# Choosing the dwell time that makes a thermal cycling test shortest

A model SnPb assembly is cycled between a cold end and 100 °C. Each cycle contains ramps of fixed total time $r$ = 20 min and one hold of length $t$ at the hot end. The cold end has no hold, so $t$ is the total dwell per cycle. The test runs until the joints reach their life of $N$ cycles. Which $t$ makes the test shortest?

## Model and conventions

During the hold, stress relaxation adds inelastic strain to the joint. The inelastic strain range per cycle is

$$g(t)=g_0+g_1\left(1-e^{-t/s}\right),$$

where $g_0$ is the part without a hold, $g_1$ is the most that the hold can add, and $s$ is the relaxation time. The life follows a power law,

$$N(t)=N_0\left(\frac{g_0}{g(t)}\right)^{q},$$

where $N_0$ is the life at zero dwell. All parameters are positive and independent of $t$.

The assumed model values are $s$ = 5 min, $q$ = 2, $g_0$ = 0.4 %, $g_1$ = 0.6 % and $N_0$ = 3000 cycles. Fast relaxation here means $s<r$. The abbreviation $A=(g_0+g_1)/g_1$ has the value 1.67.

## Wrong attempt

**This section contains an error, and its answer is wrong.**

The test duration is taken as the number of cycles times the dwell:

$$D_w(t)=N(t)\,t .$$

Differentiation gives

$$D_w'(t)=\frac{N g_1e^{-t/s}}{s\,g}\,h_w(t),\qquad h_w(t)=s\left(Ae^{t/s}-1\right)-qt .$$

The factor in front of $h_w$ is positive. The function $h_w$ is convex, and its slope $Ae^{t/s}-q$ vanishes at $t=s\ln(q/A)$. Its least value is therefore

$$s\left[q-1-q\ln\frac{q}{A}\right],$$

which is 3.18 min. Since this is positive, $D_w$ rises with $t$ from the start.

**Wrong answer:** the test is shortest with no hold, $t=0$.

## The symptom

Put the answer back into the duration. At $t=0$ the attempt gives $D_w(0)=N_0\cdot 0=0$: a test of 3000 cycles that takes no time. Yet each of these cycles contains 20 min of ramps, so the test takes $N_0r$ = 1000 h.

## The faulty line

The fault is $D_w=N\,t$. A cycle lasts $r+t$, not $t$.

The slip gives $t=0$ for every set of positive parameters, because $D_w(0)=0$ while $D_w(t)>0$ for $t>0$. The answer thus carries no information about the joint.

## Mended derivation

The test duration is

$$D(t)=N(t)\,(r+t).$$

Its logarithmic derivative is

$$\frac{D'}{D}=\frac{1}{r+t}-q\,\frac{g'}{g},\qquad g'=\frac{g_1}{s}e^{-t/s}.$$

Multiply by $D=N(r+t)$ and take out the positive factor $N g'/g$:

$$D'(t)=\frac{N g_1e^{-t/s}}{s\,g}\,h(t),\qquad h(t)=s\left(Ae^{t/s}-1\right)-q(r+t).$$

The sign of $D'$ is the sign of $h$. Three facts settle the matter:

1. At zero dwell, $h(0)=s g_0/g_1-qr$. This is negative if $q r g_1>s g_0$.
2. For large $t$ the exponential outgrows the linear term, so $h\to\infty$.
3. The second derivative $h''=(A/s)e^{t/s}$ is positive, so $h$ is convex.

By the first two facts, $h$ has a zero $t^*>0$. By convexity, a function that is negative at $0$ and zero at $t^*$ is positive at every later $t$. It follows that $t^*$ is the one positive zero, and $D$ falls before it and rises after it.

**Result.** If $q r g_1>s g_0$, the test duration has a single minimum, at the dwell that satisfies

$$q\,(r+t^*)=s\left[\frac{g_0+g_1}{g_1}\,e^{t^*/s}-1\right].$$

## Size of the error

For the model assembly, $q r g_1/(s g_0)$ = 12, which exceeds 1, so the condition holds. The numerical root is $t^*$ = 10.3 min. Both sides of the result then equal 60.6 min.

| | Wrong answer | Mended answer |
|---|---|---|
| Dwell per cycle (min) | 0 | 10.3 |
| Strain range (%) | 0.4 | 0.924 |
| Life (cycles) | 3000 | 562 |
| Test duration $N(r+t)$ (h) | 1000 | 284 |

The hold lengthens each cycle by a factor of 1.52, but it cuts the number of cycles by a factor of 5.33. Leaving out the ramp time therefore leads to a test that lasts 3.52 times as long as the shortest one, a loss of 716 h. These figures belong to the model with its assumed parameters.

The test duration is plotted against the dwell $t$, both as the mended $D=N(r+t)$ and as the faulty $D_w=N\,t$, with $r$ = 20 min, $s$ = 5 min, $q$ = 2, $g_0$ = 0.4 %, $g_1$ = 0.6 % and $N_0$ = 3000 cycles held fixed. The mended curve falls steeply from 1000 h to its minimum of 284 h at $t^*$ and then rises slowly, whereas the faulty one starts at zero and only rises.

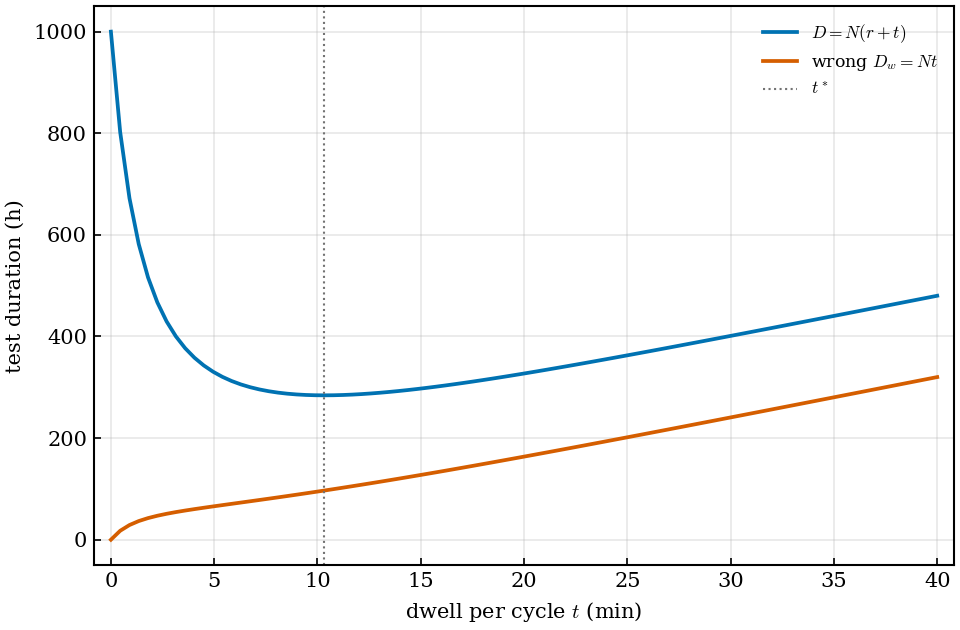

